**Comment 1. What is claimed, and from which premises.** Units have $\hbar=1$. A point $1=(\mathbf r_1,t_1)$ has its time on the Kadanoff–Baym contour, integrals include the spin sum, and $G(1,1')=-i\langle T\psi(1)\psi^\dagger(1')\rangle$. The one-body Hamiltonian $h$ is $-\nabla^2/2m+\varphi(1)$ in the continuum or a hopping matrix on a lattice. The interaction $v(\mathbf r-\mathbf r')$ is instantaneous and spin-independent. The premises are:

- $\Phi[G]$ is a functional of $G$ and $v$ alone, and $\Sigma(1,2)=\delta\Phi/\delta G(2,1)$.
- $G$ is self-consistent, $G^{-1}=G_0^{-1}-\Sigma[G]$.
- $\Phi$ is invariant under the *local* transformations of Comments 2 to 4, whose parameters depend on time and vanish at the contour ends.

With $(\Sigma G)(1,1')=\int d2\,\Sigma(1,2)G(2,1')$, the two Dyson equations at separated times are
$$[i\partial_{t_1}-h(1)]G=\Sigma G,\qquad[-i\partial_{t_{1'}}-h(1')]G=G\Sigma .\tag{1}$$

**Comment 2. Number: the phase must depend on position and time.** Let $G(1,2)\to e^{i\Lambda(1)}G(1,2)e^{-i\Lambda(2)}$. At each vertex of a density interaction the phases of incoming and outgoing lines cancel, so $\Phi$ is unchanged. To first order
$$0=\int\!\Sigma(1,2)\,\delta G(2,1)=i\int d1\,\Lambda(1)\,[G\Sigma-\Sigma G](1,1).$$
Since $\Lambda$ is arbitrary, the spin-summed bracket vanishes at every point:
$$(\Sigma G)(1,1)=(G\Sigma)(1,1).\tag{2}$$
Subtract the equations (1) and let $1'\to1^+$. With $n=-iG(1,1^+)$ and $\mathbf j=-\frac1{2m}(\nabla-\nabla')G|_{1'=1^+}$ the result is $\partial_tn+\nabla\cdot\mathbf j=0$.

**Comment 3. Momentum: a continuum statement.** Shift $\mathbf r\to\mathbf r+\mathbf R(t)$. Both ends of an instantaneous interaction shift equally, so $\Phi$ is unchanged. Here $\delta G(1,2)=[\mathbf R(t_1)\cdot\nabla_1+\mathbf R(t_2)\cdot\nabla_2]G(1,2)$, and the coefficient of $\mathbf R(t_1)$ gives
$$\int d\mathbf r_1\,d2\,[\Sigma(1,2)\nabla_1G(2,1)+(\nabla_1G(1,2))\Sigma(2,1)]=0.\tag{3}$$
Apply $\frac12(\nabla_1-\nabla_{1'})$ to the difference of the equations (1), set $1'=1^+$ and integrate over $\mathbf r_1$. Integration by parts moves the gradients from $\Sigma$ to $G$. The right side becomes minus the left side of (3), hence zero. The kinetic term is a total derivative. With $\mathbf P=-\frac12\int(\nabla-\nabla')G$ there remains
$$\frac{d\mathbf P}{dt}=-\int n\nabla\varphi .$$
A lattice admits no continuous $\mathbf R(t)$, so this argument gives no momentum law there.

**Comment 4. Energy: where the exponent one quarter comes from.** A constant time shift does not suffice. Let $t\to\theta(t)$ and
$$G(1,2)\to\theta'(t_1)^{1/4}\,G(\mathbf r_1\theta(t_1),\mathbf r_2\theta(t_2))\,\theta'(t_2)^{1/4}.$$
Four line ends meet at each interaction time. Their factors multiply to $\theta'$, and $\theta'dt=d\theta$ restores the original integral. For $\theta=t+s(t)$, collect the coefficient of $s(t_1)$, integrate the $s'$ terms by parts and use (2):
$$\int d\mathbf r_1d2\,[\Sigma(1,2)\partial_{t_1}G(2,1)+(\partial_{t_1}G(1,2))\Sigma(2,1)]=\tfrac12\frac{dI}{dt_1},\tag{4}$$
where $I=\int d\mathbf r_1(\Sigma G)(1,1^+)$.

The equation of motion of $\psi$ gives the interaction energy $E_{\rm int}=-\frac i2I$. The one-body energy is $E_1=-i\int h(1)G(1,1')|_{1'=1^+}$. Because $h$ is Hermitian,
$$\frac{dE_1}{dt}=-i\int[h(1')\partial_{t_1}G+h(1)\partial_{t_{1'}}G]+\int n\,\partial_t\varphi .$$
Insert (1). The terms with two time derivatives cancel, and the first integral becomes $+i$ times the left side of (4), that is $\frac i2\,dI/dt$. Since $dE_{\rm int}/dt=-\frac i2\,dI/dt$,
$$\frac{d}{dt}(E_1+E_{\rm int})=\int n\,\partial_t\varphi ,$$
which vanishes for static $\varphi$.

**Comment 5. Which response obeys the Ward identity.** Add a weak one-body source $\gamma$, so that $G^{-1}=G_0^{-1}-\gamma-\Sigma$. Then $\delta G=G\Gamma G$ with
$$\Gamma=\gamma+K\,(G\Gamma G),\qquad K=\delta\Sigma/\delta G .\tag{5}$$
The derivative in $K$ acts on every $G$ inside $\Sigma$, including those inside an effective interaction.

Invariance of $\Phi$ for all $G$ makes $\Sigma$ transform as $G$ does. Hence $\delta G=i(\Lambda_1-\Lambda_2)G$ entails $\delta\Sigma=i(\Lambda_1-\Lambda_2)\Sigma$ and $\delta G^{-1}=i(\Lambda_1-\Lambda_2)G^{-1}$. So $\gamma=-i(\Lambda_1-\Lambda_2)G_0^{-1}$ and $\Gamma=-i(\Lambda_1-\Lambda_2)G^{-1}$ solve (5).

Take $\Lambda=e^{i\mathbf q\cdot\mathbf r-i\nu t}$ and write $k=(\mathbf k,\omega)$, $q=(\mathbf q,\nu)$. Let $\Gamma_n$ and $\Gamma_j$ be the solutions of (5) for the bare vertices $1$ and $\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}$. If the linear equation (5) has a unique solution,
$$\nu\Gamma_n-\Gamma_j=G^{-1}(k+q)-G^{-1}(k).\tag{6}$$

**Comment 6. The f-sum rule without a high-frequency expansion.** Take a lattice with translation and inversion symmetry and real hopping. Apply the potential $\lambda c_i\delta(t)$ with $c_i=\cos\mathbf q\cdot\mathbf r_i$. A phase $\Lambda_i=-\lambda c_i$ for $t>0$ removes the kick and leaves a bounded change of the hopping. Because $\Sigma$ transforms with $G$, the spin-summed density matrix just after the kick is $\rho_{ij}=e^{-i\lambda(c_i-c_j)}\rho^0_{ij}$. By (2) the self-energy drops out of the site density:
$$\dot n_i=-i\sum_j(h_{ij}\rho_{ji}-\rho_{ij}h_{ji})=2\lambda\sum_jh_{ij}\rho^0_{ij}(c_i-c_j)+O(\lambda^2).$$
In momentum space the linear term is $-\lambda c_iM_{\mathbf q}$, with
$$M_{\mathbf q}=\frac1{N_s}\sum_{\mathbf k\sigma}n_{\mathbf k\sigma}(\varepsilon_{\mathbf k+\mathbf q}+\varepsilon_{\mathbf k-\mathbf q}-2\varepsilon_{\mathbf k})$$
for $N_s$ sites. Define $\chi$ by $\delta n_i(t)=\lambda c_i\chi(\mathbf q,t)$ and $\chi(\mathbf q,\omega)=\int_0^\infty dt\,e^{i\omega t}\chi(\mathbf q,t)$. Causality gives $\chi(\mathbf q,t)=\frac2\pi\int_0^\infty d\omega\,{\rm Im}\chi(\mathbf q,\omega)\sin\omega t$. Its slope at $t=0^+$ is $-M_{\mathbf q}$, so, if the integral converges absolutely,
$$\int_0^\infty d\omega\,\omega\,[-{\rm Im}\,\chi(\mathbf q,\omega)]=\frac\pi2M_{\mathbf q}.\tag{7}$$
For $\varepsilon=k^2/2m$ the same expression gives $M_{\mathbf q}=nq^2/m$.

**Comment 7. Why the chemical potential in $G$ is the thermodynamic one.** In equilibrium use Matsubara frequencies, $\mathrm{Tr}=k_BT\sum_{\mathbf k\sigma n}$ with the factor $e^{i\omega_n0^+}$, and normalise $\Phi$ by $\delta\Phi=\mathrm{Tr}\,\Sigma\,\delta G$. Define
$$\Omega[G]=\Phi[G]+\mathrm{Tr}\ln(-G)-\mathrm{Tr}(G_0^{-1}G-1).\tag{8}$$
Its variation is $\mathrm{Tr}(\Sigma+G^{-1}-G_0^{-1})\delta G$, which vanishes at self-consistency. Thus $d\Omega/d\mu$ contains the explicit dependence through $G_0^{-1}=i\omega_n+\mu-\varepsilon_{\mathbf k}$ and nothing else:
$$-\frac{\partial\Omega}{\partial\mu}=\mathrm{Tr}\,G=N.\tag{9}$$
With $F=\Omega+\mu N$ it follows that $\mu=(\partial F/\partial N)_T$. At $T=0$, $F$ is the energy $E$, so $\mu=dE/dN$.

Let $\Sigma(\mathbf k,\omega)$ have $\omega$ measured from $\mu$, and let a Fermi surface exist at $T=0$, with ${\rm Im}\,\Sigma(\mathbf k_F,0)=0$ and $G^{-1}(\mathbf k_F,0)=0$. Then
$$\mu=\varepsilon_{\mathbf k_F}+\Sigma(\mathbf k_F,0)=\frac{dE}{dN}.\tag{10}$$
The first equality locates $\mathbf k_F$, and the second is the consequence of (9).

**Comment 8. FLEX as a $\Phi$.** For the Hubbard interaction $U\sum_in_{i\uparrow}n_{i\downarrow}$ and spin-symmetric $G$, let $\chi_0(q)=-\frac{k_BT}{N_s}\sum_kG(k+q)G(k)$. The particle-hole fluctuation-exchange functional is
$$\Phi=\tfrac14UN_sn^2+k_BT\sum_q\ell(U\chi_0(q)),$$
$$\ell(y)=\tfrac32\ln(1-y)+\tfrac12\ln(1+y)+y+\tfrac12y^2,$$
for $|y|<1$. Since $\delta\chi_0(q)$ contains two equal contributions after the sum over $q$, and $\mathrm{Tr}$ contains two spins,
$$\Sigma(k)=\tfrac12Un+\frac{k_BT}{N_s}\sum_qV(q)G(k-q),\qquad V=-U\ell'(y)=U\,\frac{y(1+y+y^2)}{1-y^2}.$$
In space and time $\Phi$ depends on $G$ through $G(1,2)G(2,1)$ and $G(1,1^+)$, which are unchanged by the phases of Comment 2. Each $U$ joins four line ends at one time, so Comment 4 applies too.

**Comment 9. A number for a four-site Hubbard cluster.** Consider a one-band Hubbard model on a small square cluster. The assumed parameters are the hopping $t_h=$ 0.4 eV, $U=$ 2 $t_h$, $k_BT=$ 0.25 $t_h$, and $\tilde\mu=\mu-Un/2=$ −0.3 $t_h$. The model has a periodic 2 × 2 cluster with $\varepsilon_{\mathbf k}=-2t_h(\cos k_x+\cos k_y)$, hence levels $-4t_h,0,0,4t_h$. Of the sum over $q$ in $\Phi$ it keeps the static term at $\mathbf Q=(\pi,\pi)$. This truncated $\Phi$ is still a functional of $G$ without explicit $\mu$, so (9) applies.

The fluctuation part of the self-energy is $DG(\mathbf k+\mathbf Q,i\omega_n)$ with $D=\frac14k_BT\,V$. Since $\varepsilon_{\mathbf k+\mathbf Q}=-\varepsilon_{\mathbf k}$, the Dyson equations for $\mathbf k$ and $\mathbf k+\mathbf Q$ form a quadratic equation. With $x=i\omega_n+\tilde\mu$ and $z=x^2-\varepsilon_{\mathbf k}^2$, the root that becomes free at high frequency is
$$G=\frac g{x-\varepsilon_{\mathbf k}},\qquad g=\frac2{1+\sqrt{1-4D/z}},\qquad\chi_0=-\frac{k_BT}4\sum_{\mathbf kn}\frac{g^2}z .$$
This leaves one equation, $D=\frac14k_BT\,V(U\chi_0(D))$. Let $\Omega'$ be the functional (8) without the Hartree term, at chemical potential $\tilde\mu$. Because $G_0^{-1}G-1=g-1$,
$$\Omega'=\Omega_0+2k_BT\sum_{\mathbf kn}[\ln g-(g-1)]+k_BT\,\ell(U\chi_0),$$
where $\Omega_0$ is the free value. Free sums are done in closed form, and the differences from them are summed over 20 positive frequencies and their negatives.

The solution is $D=$ 0.325 $t_h^2$, with $U\chi_0=$ 0.672. The density per site is:

| Calculation | from $\mathrm{Tr}\,G$ | from $-\partial\Omega'/\partial\tilde\mu$ |
|---|---|---|
| self-consistent $D$ | 0.8506 | 0.8506 |
| $D$ from the free $\chi_0$ | 0.9021 | 1.553 |

Derivatives are central differences with a step of 0.001 $t_h$. In the second row $G$ still solves the quadratic equation, but $D$ is not the one that its own $G$ generates. The functional is then not stationary, and the two densities disagree.

$U\chi_0$ is varied in the figure, which shows $D=\frac14k_BT\,V(U\chi_0)$ at fixed $U=$ 2 $t_h$ and $k_BT=$ 0.25 $t_h$. The vertical lines mark the self-consistent value, 0.672, and the free value, 0.837, both at $\tilde\mu=$ −0.3 $t_h$. The curve steepens towards larger $U\chi_0$, so that the free susceptibility gives $D=$ 0.884 $t_h^2$ instead of 0.325 $t_h^2$.

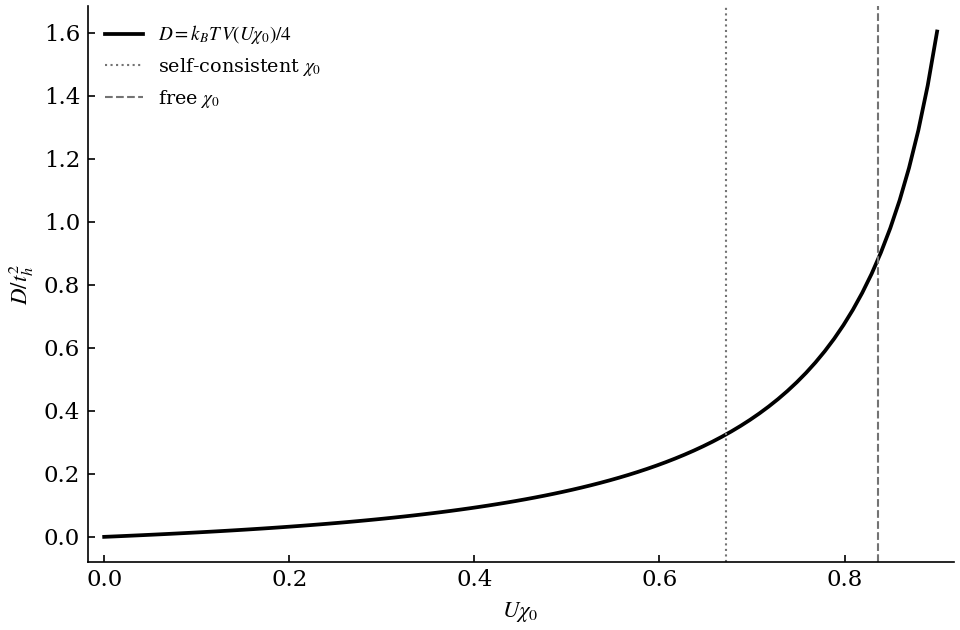

Restoring the Hartree term gives $\mu=\tilde\mu+UN/8$ and $F=\Omega'+\tilde\mu N+UN^2/16$ for the four sites. The self-consistent solution has $\mu=$ 0.2203 eV, and the difference quotient of $F$ gives $\partial F/\partial N=$ 0.2203 eV. At this nonzero temperature the free energy takes the place of $E$ in (10), and the chemical potential in $G$ is its derivative with respect to particle number.